A strip of graphene is stretched by $u_{xx}$ along an armchair direction, which is also the direction of the current. The unstrained sheet on either side serves as leads. Strain displaces the strip's Dirac cones sideways in momentum, so at low energy the leads' electrons can only tunnel through. The maps come from a tight-binding model taken to first order in strain, with perfect interfaces that conserve transverse momentum. In the grey region no mode propagates throughout. To the right of a coloured curve, a strip of that width $L$ cuts even the slowest-decaying mode's intensity factor, $e^{-2\kappa_{min}L}$, below $10^{-3}$. $U$ is the energy of the strip's Dirac point relative to that of the leads.

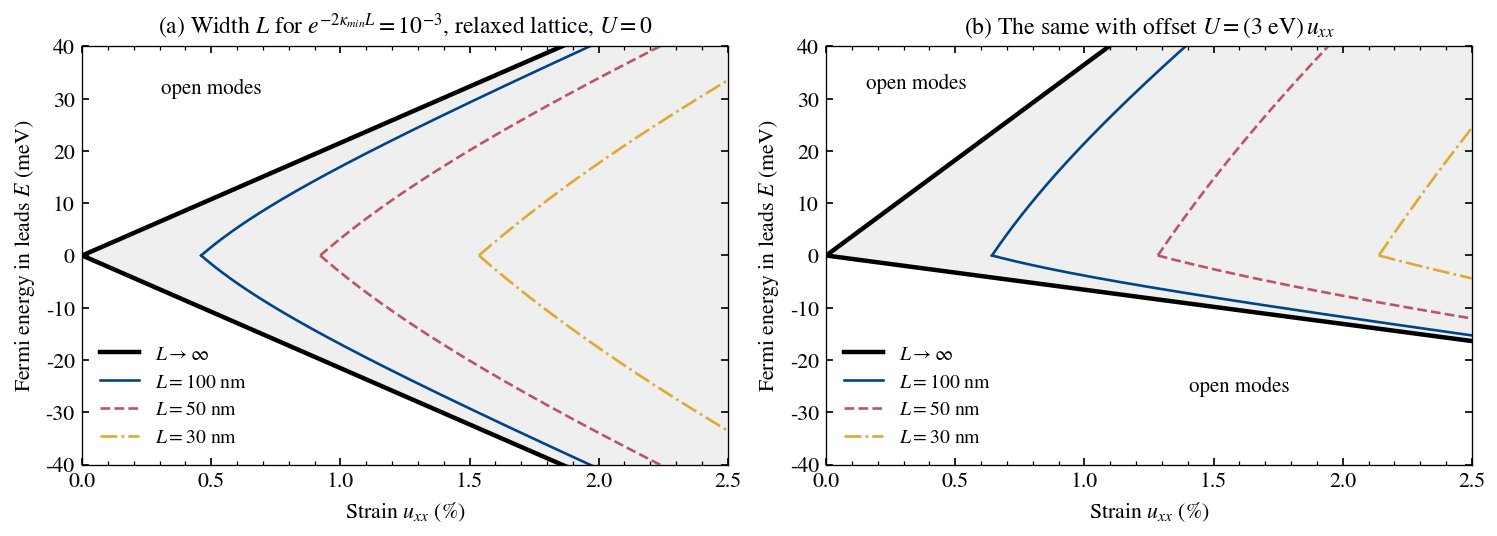

**Examiner:** We want a cold device that blocks current with as little strain as possible. Start with panel (b) and a 50 nm strip at 1.4% strain. Where would you put the Fermi energy $E$?

**Student:** In the middle of the grey window, as far as possible from both openings. The window is centred on $U/2$. Here $U$ is 42 meV, so I'd choose 21 meV.

**Examiner:** Find that point on the map. On which side of the dashed curve is it?

**Student:** On the left. So 50 nm is too narrow there. But if I go straight down to $E=0$, I cross the dashed curve and the strip is wide enough. The best energy is at the tip, and the tips of all three widths sit at the leads' Dirac point, not at mid-window.

**Examiner:** Why there?

**Student:** Let $\Delta$ be the cone displacement and $v$ the Dirac velocity, with $\hbar=1$. Raising $E$ from zero gives the leads transverse momenta up to $E/v$, closer to the displaced cone. That slows the decay. It also brings $E$ nearer to $U$, which speeds the decay up. For $0\le E\le U$ the slowest mode obeys

$$v^2\kappa_{min}^2=(v\Delta-E)^2-(U-E)^2=(v\Delta-U)(v\Delta+U-2E).$$

Since $v\Delta>U$, this falls as $E$ rises: the momentum effect wins. On the negative side both effects slow the decay, so the optimum is a sharp corner at zero.

**Examiner:** Suppose the leads can't be held at neutrality. You get 10 meV of doping, of either sign, and a 100 nm strip. Choose.

**Student:** I follow the blue curve in (b) to $+10$ meV and then to $-10$ meV. The negative side needs more than twice the strain. So I dope the leads with electrons.

**Examiner:** And if $U$ were negative?

**Student:** Then panel (b) turns upside down, and I'd use holes. The rule is to give $E$ the same sign as $U$. In panel (a), without an offset, the sign makes no difference.

**Examiner:** Now give me a strain. Bear in mind that the lattice relaxation behind these maps is an estimate, uncertain by at least ten percent in $v\Delta$.

**Student:** I'd go beyond the crossing at $+10$ meV and try 1.0%. In panel (a) the grey region's full height at that strain is $v\Delta$, about 43 meV. Ten percent less is 38.7 meV. With $U=30$ meV,

$$v\kappa_{min}=\sqrt{(38.7-30)(38.7+30-20)}\approx 20.6\ \text{meV}.$$

The target requires $v\ln(1000)/(2L)$. With $v=575$ meV nm, that is $575\times6.91/200\approx19.9$ meV. It still passes, just.

**Examiner:** Could you rescue the wrong doping sign at 1.0% by making the strip wider?

**Student:** No. At $-10$ meV that point lies below the lower black line, where modes are open. Width helps only inside the grey. I'd have to add strain or reduce the offset.

**Examiner:** Which of the two would you try first?

**Student:** The offset. The lower edge lies at $-(v\Delta-U)/2$, so it depends on a small difference between two large energies. At 1.0% strain, screening $U$ from 30 to 15 meV would move that edge from about $-6.5$ to $-14$ meV. The 3 eV behind $U$ is itself a rough, unscreened value, so I'd determine the offset before trusting my narrow margin.

**Examiner:** Your specification, then?

**Student:** 100 nm wide, 1.0% strain, 10 meV doping with the sign of $U$, and $|U|$ screened to a measured 15 meV or less. Then even if $v\Delta$ is 20% lower than mapped, $v\kappa_{min}$ stays above 22 meV, against the 19.9 meV required.